PIN FORCE FOR FIRST CONTACT ACROSS RIM SPACERS

Result

A wafer of radius R and thickness t rests on spacers at its rim, a height H above a rigid flat wafer, and a pin presses down on its centre. Let D be the flexural rigidity of the upper wafer, ν its in-plane Poisson ratio and ρ its density, and let g be the acceleration of gravity. The two wafers first touch at the centre, under the pin force

F_c = 16πD(1 + ν)(H − s)/[(3 + ν)R²],   (1)

where

s = (5 + ν)ρgtR⁴/[64(1 + ν)D]   (2)

is the sag of the centre under the wafer's own weight. Equation (1) holds for H ≥ s, under the premises P1 to P5 below.

Route 1 balances forces and moments and integrates a differential equation. Route 2 minimises the potential energy over a complete set of shapes and sums a series. The routes share the plate model, and neither uses a result of the other.

The plate model

P1. The upper wafer is a uniform disc, flat and free of stress when unloaded. It is linearly elastic and transversely isotropic about its normal, with a positive definite elastic energy.

P2. It bends as a linear Kirchhoff plate. Normals to the mid-surface stay straight and normal, the mid-surface is not stretched, and the strains are linear in the deflection. The stress σ_z along the normal is set to zero in Hooke's law, and both faces share the deflection of the mid-surface.

P3. The spacers act as a continuous, rigid, frictionless ring of radius R and height H. The ring fixes the height of the rim and leaves the rim free to rotate. This is the meaning of "simply supported".

P4. The loads are static. They are a point force F ≥ 0 at the centre and the weight q = ρgt per unit area, whose total is W = πR²q. The gas pressure is the same on both faces, and no surface force acts across the gap before contact. The deflection has the axial symmetry of the loads and the support.

P5. The lower wafer is rigid and flat. Contact begins when the gap first vanishes at some point.

We use cylindrical coordinates r, φ, z, with z measured downward from the mid-surface. The deflection w(r) is positive downward and is measured from the level of the rim, so w(R) = 0 and the gap is H − w(r). A prime means d/dr, and tensile stress is positive. The slope variable is

θ = −w′,

which is positive where the wafer rises towards its rim.

A normal that tilts with the surface moves the point at depth z outward by zθ. The radial and circumferential strains are therefore

ε_r = zκ_r,  ε_φ = zκ_φ,  with κ_r = θ′ and κ_φ = θ/r.   (3)

The quantities κ_r and κ_φ are the two principal curvatures.

With the Voigt axis 3 along the normal, the condition σ_z = C₁₃(ε_r + ε_φ) + C₃₃ε_z = 0 gives ε_z = −(C₁₃/C₃₃)(ε_r + ε_φ). Inserting this in σ_r = C₁₁ε_r + C₁₂ε_φ + C₁₃ε_z, and in the matching expression for σ_φ, gives

σ_r = Q(ε_r + νε_φ),  σ_φ = Q(ε_φ + νε_r).   (4)

The plate modulus Q, the ratio ν and the rigidity D are defined by

Q = C₁₁ − C₁₃²/C₃₃,  ν = (C₁₂ − C₁₃²/C₃₃)/Q,  D = Qt³/12.   (5)

The factor t³/12 is the integral of z² through the thickness. A positive definite elastic energy requires Q > 0 and −1 < ν < 1.

Route 1: balance of forces and moments

Step 1. Bending moments.

The bending moments per unit length are the integrals of zσ_r and zσ_φ through the thickness. From (3) to (5),

M_r = D(θ′ + νθ/r),  M_φ = D(θ/r + νθ′).   (6)

A positive moment puts the lower face in tension.

Step 2. Vertical balance.

Cut out the central disc of radius r. The pin pushes it down with the force F, and its weight is πr²q. Let V(r) be the upward shear force per unit length that the rest of the wafer exerts on the edge of this disc. Before contact nothing else holds the disc up, so 2πrV = F + πr²q, or

V = F/(2πr) + qr/2.   (7)

At r = R this is the reaction of the ring. It is positive, so the rim presses on the spacers and does not lift off.

Step 3. Moment balance.

Let τ be the shear stress along +z on a cylindrical cut whose normal points outward. Since +z is downward, the integral of τ through the thickness is −V. Radial equilibrium of an axially symmetric stress field without radial body force reads

∂σ_r/∂r + (σ_r − σ_φ)/r + ∂τ/∂z = 0.

Multiply by z and integrate through the thickness. The first two terms give the moments. The faces carry no tangential traction, so τ vanishes at z = ±t/2, and an integration by parts turns the last term into −∫τ dz = V. Hence

M_r′ + (M_r − M_φ)/r = −V.   (8)

From (6), M_r′ = D(θ″ + νθ′/r − νθ/r²) and (M_r − M_φ)/r = D(1 − ν)(θ′/r − θ/r²). The terms in ν cancel in the sum, which is D(θ″ + θ′/r − θ/r²). This combination is the derivative of (rθ)′/r multiplied by D, so (7) and (8) give

D d/dr[(rθ)′/r] = −F/(2πr) − qr/2.   (9)

Step 4. Integration.

One integration, with a constant A₀, gives

(rθ)′/r = [F/(2πD)] ln(R/r) − qr²/(4D) + A₀.

Multiply by r and integrate again, using ∫r ln(R/r) dr = (r²/2) ln(R/r) + r²/4. After division by r,

θ = [Fr/(4πD)] ln(R/r) − qr³/(16D) + Ar + B/r,   (10)

where A = A₀/2 + F/(8πD) and B is a second constant.

Step 5. Conditions at the centre and at the rim.

We require the slope to stay bounded at the centre, which makes B = 0. The rim is free to rotate, so the ring exerts no moment on it and M_r(R) = 0. By (6) this means θ′(R) + νθ(R)/R = 0. From (10),

θ′(R) = −F/(4πD) − 3qR²/(16D) + A,
θ(R)/R = −qR²/(16D) + A.

The rim condition is then

(1 + ν)A = F/(4πD) + (3 + ν)qR²/(16D),

and the slope is

θ = [Fr/(4πD)]·[1/(1 + ν) + ln(R/r)] + [qr/(16D)]·[(3 + ν)R²/(1 + ν) − r²].   (11)

Step 6. Deflection.

Since w(R) = 0, the deflection at r is the integral of θ from r to R. Integrating (11) gives

w(r) = [F/(16πD)]·[(3 + ν)(R² − r²)/(1 + ν) − 2r² ln(R/r)]
  + [q/(64D)]·(R² − r²)·[(5 + ν)R²/(1 + ν) − r²].   (12)

The product r² ln(R/r) tends to zero at the centre, so

w(0) = (3 + ν)FR²/[16π(1 + ν)D] + (5 + ν)qR⁴/[64(1 + ν)D].   (13)

With q = ρgt, the second term is the sag s of (2).

Step 7. First contact.

For 0 < r ≤ R the logarithm in (11) is not negative, 1 + ν is positive, and (3 + ν)/(1 + ν) exceeds 1. Thus θ is positive, w falls strictly from the centre to the rim, and the gap is smallest at the centre for every F ≥ 0. By (13), w(0) rises linearly with F from the value s. If H ≥ s, the gap therefore first closes at the centre, when w(0) = H. Solving (13) for F at this deflection gives (1).

Route 2: minimum energy and a Legendre series

Step 1. The energy to be minimised.

The elastic energy per unit area is the integral of (σ_rε_r + σ_φε_φ)/2 through the thickness. With (3) to (5), the bending energy of the wafer is

U = πD ∫ (κ_r² + 2νκ_rκ_φ + κ_φ²) r dr,   (14)

with r running from 0 to R. Let ⟨w⟩ be the deflection averaged over the area of the wafer. The pin force and the weight keep their size and direction as the wafer bends, so the total potential energy is

Π = U − Fw(0) − W⟨w⟩.

By the principle of minimum potential energy, the equilibrium shape minimises Π among the admissible shapes. These are the axially symmetric shapes with w(R) = 0 and finite U.

Because −1 < ν < 1, the integrand of (14) is a positive definite form in the two curvatures, and finite U means that both are square-integrable over the disc. Then (θ²)′ = 2rκ_rκ_φ is integrable, so θ² has a limit at the centre. That limit is zero, since otherwise ∫κ_φ² r dr = ∫θ² dr/r would diverge. Every admissible shape thus has θ(0) = 0.

Step 2. The total curvature as the unknown.

Introduce the total curvature κ = κ_r + κ_φ = (rθ)′/r and the area coordinate x = r²/R², for which r dr = R² dx/2. Integrals over x run from 0 to 1 unless other limits are stated.

The bracket in (14) equals κ² − 2(1 − ν)κ_rκ_φ. The second term integrates to a rim value, because ∫κ_rκ_φ r dr = ∫θθ′ dr = θ(R)²/2. Hence

U = (πDR²/2) ∫κ² dx − πD(1 − ν)θ(R)².   (15)

Let m(x) be the integral of κ from 0 to x. Integrating (rθ)′ = rκ outward from the centre gives

θ = R²m(x)/(2r).   (16)

The centre deflection is the integral of θ from 0 to R, which by (16) is (R²/4)∫m dx/x. Integrate by parts. The Cauchy–Schwarz inequality bounds |m| by a constant times √x, so the boundary term m ln x vanishes at x = 0, and it vanishes at x = 1 with the logarithm. This leaves

w(0) = (R²/4) ∫(−ln x) κ dx.   (17)

The mean deflection is ⟨w⟩ = (2/R²)∫wr dr. An integration by parts with w(R) = 0 turns it into (1/R²)∫θr² dr = (R²/4)∫m dx, and a second one gives

⟨w⟩ = (R²/4) ∫(1 − x) κ dx.   (18)

Equations (15) to (18) express all of Π through the single function κ(x).

Step 3. Expansion in Legendre polynomials.

Let Lₙ(x) be the Legendre polynomial of degree n with argument 1 − 2x, so that L₀ = 1, L₁ = 1 − 2x and Lₙ(0) = 1. These polynomials are orthogonal on the interval from 0 to 1, with ∫Lₙ² dx = 1/(2n + 1), and they are complete for square-integrable functions. Every admissible curvature therefore has an expansion

κ(x) = a₀ + a₁L₁(x) + a₂L₂(x) + …,   (19)

which converges in the mean square. Below, Σ means the sum over n from 1 to infinity.

Orthogonality to L₀ gives m(1) = a₀, so (16) gives θ(R) = Ra₀/2. The rim term in (15) is then −πD(1 − ν)R²a₀²/4. Parseval's theorem gives ∫κ² dx = a₀² + Σ aₙ²/(2n + 1). Together,

U = (πDR²/2)·[(1 + ν)a₀²/2 + Σ aₙ²/(2n + 1)].   (20)

The energy contains no products of different coefficients, and ν multiplies a₀² alone.

Step 4. The work terms.

Equation (17) needs the integrals of −ln x against the polynomials. For n = 0 the integral is 1. For n ≥ 1 use Legendre's equation in the form

d/dx[x(1 − x) dLₙ/dx] = −n(n + 1)Lₙ.

Multiply it by ln x and integrate by parts. The boundary terms vanish, and

n(n + 1) ∫(−ln x)Lₙ dx = −∫(1 − x)(dLₙ/dx) dx = Lₙ(0) − ∫Lₙ dx = 1.

Thus

∫(−ln x)Lₙ dx = 1/[n(n + 1)]  for n ≥ 1.   (21)

The function −ln x is square-integrable, so (19) may be inserted in (17) and integrated term by term:

w(0) = (R²/4)·[a₀ + Σ aₙ/(n(n + 1))].   (22)

In (18) the weight function is 1 − x = (L₀ + L₁)/2. Orthogonality removes every term with n ≥ 2 and leaves

⟨w⟩ = (R²/4)·(a₀/2 + a₁/6).   (23)

Step 5. Minimisation.

By (20), (22) and (23), Π is a sum of independent quadratics, one for each coefficient, and each has a positive leading term. Its minimum is found by setting each derivative to zero. After division by R² the conditions are

πD(1 + ν)a₀/2 = F/4 + W/8,
πDa₁/3 = F/8 + W/24,
πDaₙ/(2n + 1) = F/[4n(n + 1)]  for n ≥ 2.

Their solutions are

a₀ = (F + W/2)/[2πD(1 + ν)],
a₁ = (3F + W)/(8πD),
aₙ = (2n + 1)F/[4πD n(n + 1)]  for n ≥ 2.   (24)

The part of a₁ that contains F follows the same formula as the higher coefficients.

Step 6. Summation.

Inserting (24) in (22) produces a series whose terms are differences:

(2n + 1)/[n²(n + 1)²] = 1/n² − 1/(n + 1)².   (25)

The first N terms add up to 1 − 1/(N + 1)², and the whole series to 1. Collecting the terms in F and in W,

w(0) = [FR²/(16πD)]·[2/(1 + ν) + 1] + [WR²/(64πD)]·[4/(1 + ν) + 1].   (26)

In each of the two sums in brackets the first term comes from the uniform curvature a₀ and the second from the rest of the expansion. The sums equal (3 + ν)/(1 + ν) and (5 + ν)/(1 + ν). With W = πR²ρgt, the second term of (26) is the sag s of (2).

Step 7. First contact.

To locate the smallest gap we sum the series for the curvature. By (21), the expansion of −ln x is 1 + Σ (2n + 1)Lₙ/[n(n + 1)]. Comparison with (24) gives

κ = a₀ + W(1 − 2x)/(8πD) + F(−ln x − 1)/(4πD).   (27)

Integrating from 0 to x and using (16),

θ = (r/2)·[a₀ + W(1 − x)/(8πD) − F ln x/(4πD)].   (28)

Both curvatures of this shape grow no faster than a logarithm at the centre, so its energy is finite and it is admissible. For 0 < x ≤ 1 the first term in the bracket is positive and the other two are not negative. The deflection is therefore greatest at the centre, and the gap first closes there. Setting w(0) = H in (26) and solving for F gives (1) again.

Substituting a₀ from (24), x = r²/R² and W = πR²q in (28) reproduces (11). The two routes agree on the whole shape of the wafer as well as on the force.

A sapphire wafer on spacers

Define the stiffness of the centre as k = 16πD(1 + ν)/[(3 + ν)R²]. Equations (1) and (2) then read

F_c = k(H − s) = kH − (5 + ν)W/[4(3 + ν)].   (29)

The weight lowers the pin force by a fraction of W that depends on ν alone. Subtracting (12) from (13) at F = F_c gives the gap at the moment of contact:

H − w(r) = [F_c r²/(16πD)]·[(3 + ν)/(1 + ν) + 2 ln(R/r)]
  + [qr²/(64D)]·[2(3 + ν)R²/(1 + ν) − r²].   (30)

Take a sapphire wafer of diameter 150 mm and thickness 650 μm on spacers of height 30 μm, with g = 9.81 m/s². We assume that the c axis is the wafer normal and model the crystal as transversely isotropic about it, as P1 requires. The results below belong to this model.

The compiled elastic constants are C₁₁ = 497.4 GPa (Liu 2023) and C₁₂ = 162.8 GPa, C₁₃ = 116 GPa and C₃₃ = 500.9 GPa (Oses 2018). The compiled lattice constants are a = 4.7589 Å and c = 12.991 Å (Lallet 2009), which give the hexagonal cell a volume (√3/2)a²c = 254.8 Å³. We assume that the cell holds 6 formula units of Al₂O₃, and take atomic masses of 26.98 amu for Al and 16.00 amu for O. The density is the mass in the cell divided by its volume. Equations (5), (2) and (29) give:

Density ρ: 3987 kg/m³
Plate modulus Q: 471 GPa
Poisson ratio ν: 0.289
Flexural rigidity D: 10.8 N·m
Weight W: 0.449 N
Sag s: 4.79 μm
Centre stiffness k: 37.7 N/mm
Pin force at first contact F_c: 0.951 N

Without gravity the pin would have to supply kH = 1.13 N. The sag closes 16.0 percent of the gap beforehand and takes 0.181 N off this force. At first contact, (30) gives gaps of 3.66 μm at r = R/4, 11.1 μm at r = R/2 and 20.4 μm at r = 3R/4.

Since D is proportional to t³, the sag (2) is proportional to 1/t². The condition H ≥ s therefore sets a least thickness, t√(s/H) = 260 μm for this diameter and spacer height. A thinner model wafer touches under its own weight, with no pin force.

The thickness t is varied in the figure, which shows the pin force at first contact with and without gravity for the model sapphire wafer, at a fixed diameter of 150 mm and spacer height of 30 μm. The force kH without gravity grows as t³, while the part that the weight takes off it in (29) grows only as t. The weight therefore matters more, in proportion, as the wafer gets thinner, and it brings F_c to zero at t = 260 μm.

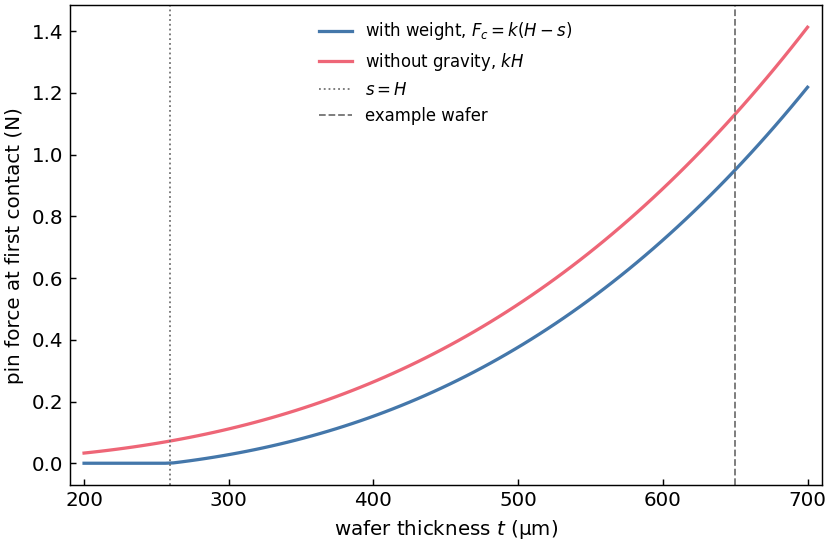

What each route assumes

Both routes

Both rest on P1 to P5 and on the strain and stress relations (3) to (5). Their agreement checks the steps that lead from these premises to (1), and the premises, together with H ≥ s, are the range of validity of the result. In both routes the lower wafer exerts no force, so the shapes found hold for 0 ≤ F ≤ F_c.

Both treat the pin as a point. By (6) and (11), the moments then grow towards the centre as (1 + ν)F ln(R/r)/(4π). Each route admits this singularity, and the deflection and the bending energy stay finite in spite of it.

Route 1

This route assumes that forces and moments balance locally at every radius between the centre and the rim. For (9) to have a meaning, θ must be twice differentiable there. The shear stress τ is fixed by equilibrium and is not taken from Hooke's law, since P2 sets the transverse shear strain to zero. The pin enters through the value that 2πrV approaches at the centre.

Equation (9) is of second order in θ, and one more integration leads to w, so three conditions have to be supplied. They are a bounded slope at the centre, zero radial moment at the rim, and w(R) = 0. The second is the translation of P3 into a statement about moments, and the route takes it as an input.

The route uses no minimum principle and no series. It shows that there is one equilibrium shape that meets the three conditions, because they fix the constants uniquely when 1 + ν is not zero. It does not compare the energy of this shape with that of any other.

Route 2

This route assumes that the loads have a potential and that equilibrium is the minimum of Π. It asks less smoothness of the competing shapes, namely square-integrable curvatures, and it introduces no shear force. The pin enters through the work Fw(0), which (17) shows to be finite for every admissible shape. The inequalities D > 0 and 1 + ν > 0 make every quadratic in Π open upward, so the route also proves that the shape is stable against axially symmetric disturbances.

One boundary condition is imposed, w(R) = 0. The condition at the centre follows from finite energy, and the vanishing of the rim moment is a result. To see this, write the moment as M_r = D[κ − (1 − ν)θ/r] and insert (27) at x = 1 and θ(R) = Ra₀/2:

M_r(R) = D(1 + ν)a₀/2 − (F + W/2)/(4π).

This is zero by the first line of (24). Leaving a₀ free in Route 2 thus does the work of the moment condition in Route 1.

If the rim is instead clamped, θ(R) = 0 forces a₀ = 0 and leaves the other coefficients unchanged. The terms in 1/(1 + ν) drop out of (26), and the contact force becomes 16πDH/R² − W/4. For the model sapphire wafer this is 2.77 N, or 2.92 times F_c, which measures how much the result depends on the free rotation in P3.

Finally, Route 2 relies on the completeness of the polynomials. Suppose the expansion is cut off after degree N ≥ 1. The sag is unchanged, because the weight acts on a₀ and a₁ alone. By (25), the bracket that multiplies F in (26) is smaller by 1/(N + 1)². The force F_N that brings the centre of the truncated shape down by H then obeys

F_N/F_c = 1/{1 − (1 + ν)/[(3 + ν)(N + 1)²]}.   (31)

For H > s every such truncation overestimates the force, and F_N falls to F_c as N grows. For the model sapphire wafer the excess is 10.9 percent at N = 1, 4.55 percent at N = 2 and 1.10 percent at N = 5.